# Dose and the position of a printed edge

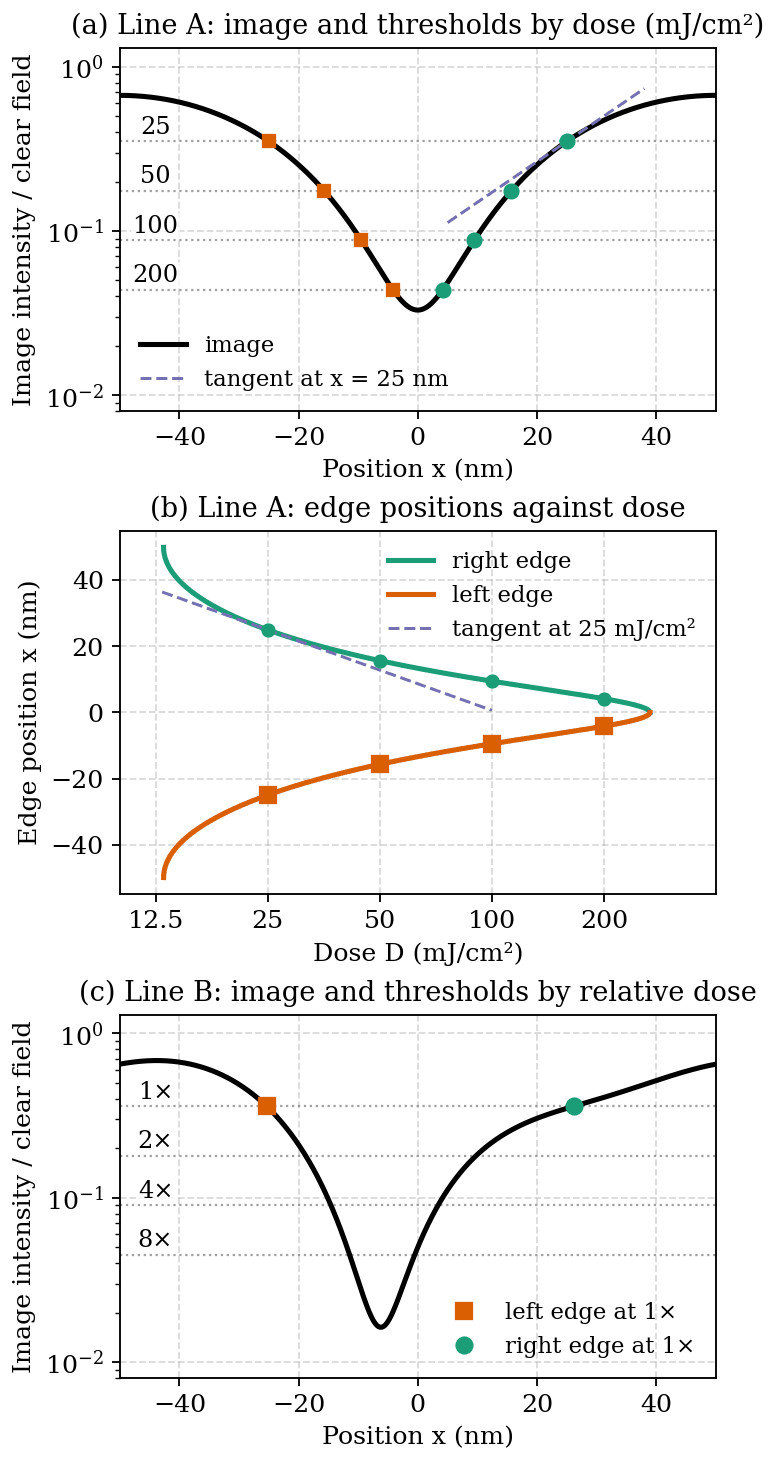

In optical lithography, a mask image exposes a light-sensitive film, the resist. In a positive resist, material that receives more than a threshold dose $E_\mathrm{th}$ is removed, so a dark stripe in the image leaves a line standing. Let $I(x)$ be the image intensity relative to a large clear area, and $D$ the dose delivered to such an area. The edge of the line lies at the position $x_e$ where $D\,I(x_e)=E_\mathrm{th}$.

Panel (a) shows a calculated image of line A: 193 nm light, a mask pitch of 100 nm, and two interfering beams in perfect focus. Each dotted line marks the intensity that just reaches threshold at the dose written on it. On the logarithmic axis these lines are equally spaced, because every doubling of the dose lowers the required intensity by the same factor. The image itself stays put while the cut through it moves down.

How far an edge travels therefore depends on how steeply the curve falls *on this axis*. Define the log-slope

$$L=\frac{d\ln I}{dx}=\frac{1}{I}\frac{dI}{dx}$$

at the edge. A small step down by $d\ln D$ requires a sideways step of $d\ln D/L$, towards the dark centre:

$$\frac{dx_e}{d\ln D}=-\frac{1}{L}.$$

## Reading the law from the dose curve

Panel (b) shows the same information with edge position plotted against dose, so the slope of each curve is $-1/L$. Take the dashed tangent, which touches the right-edge curve at the 25 mJ/cm² marker. Between that marker and 100 mJ/cm² the tangent drops by about 24 nm, over a change of $\ln 4=1.39$ in $\ln D$. Hence $1/L\approx 24/1.39\approx 17$ nm. One per cent more dose moves this edge inwards by about 0.17 nm, and since the left edge moves in too, the line narrows by twice that.

For a full doubling, the tangent predicts a step of $17\times0.69\approx12$ nm. Compare this with the green marker at 50 mJ/cm²: the real step is only about three quarters as long. The log-slope has grown along the way, and the edge has become harder to move.

Follow the green curve further and find where it is flattest. This is where the edge responds least, in nanometres, to a given percentage of dose. It lies between the markers at 100 and 200 mJ/cm², near $x=7$ nm. Yet the intensity itself, on a linear scale, rises most steeply at $x=25$ nm. The two places differ because $L$ is a ratio. Between 25 and 7 nm, $dI/dx$ falls by a factor of 2.4, but $I$ falls by a factor of 5.6, so $L$ more than doubles. An edge is held in place by the *relative* change of intensity, and a dim region can supply that better than a bright one.

The gain is in nanometres only. The line is by then about 14 nm wide, and a given dose error changes a larger fraction of its width than it did at 50 nm. Closer still to the centre, $L$ falls to zero and the law fails: the two branches in (b) meet vertically, and beyond that dose there is no line.

## A new case: line B

Panel (c) shows a test image chosen to have unequal sides. At the starting dose, 1×, the edges sit almost symmetrically about $x=0$. What happens to the line when the dose rises?

**A small change.** Lay a straightedge along the curve at each marker. The steep left side gives $1/|L|\approx12$ nm; the shoulder on the right gives about 41 nm. For one per cent more dose, the left edge moves right by 0.12 nm and the right edge moves left by 0.41 nm. The line narrows by 0.53 nm, and its centre shifts left by about 0.15 nm. A dose error has become a placement error as well.

**A doubling.** The tangent would carry the right edge $41\times0.69\approx28$ nm, past the origin. Follow the 2× line to its right-hand crossing and you will find the edge well short of that, because the curve steepens once the cut has dropped below the shoulder. Take both crossings and average them: the centre has moved about 5 nm to the left. Repeat this at 4×. The further shift is only about 1 nm, since the two sides now have much more similar log-slopes.

**The end of the line.** Compare the drop from the 8× line to the bottom of the curve with the spacing of the dotted lines. There is room for one more doubling but not for two, so the line disappears between 16× and 32×. The position of the minimum tells you where its last trace stands.

These constructions assume that the resist responds only to the light arriving at each point. In many real resists, acid released by the exposure diffuses before development. In the simplest description, one then uses the log-slope of the blurred image, which for line A at 25 mJ/cm² is smaller, so the same dose error moves the edge further.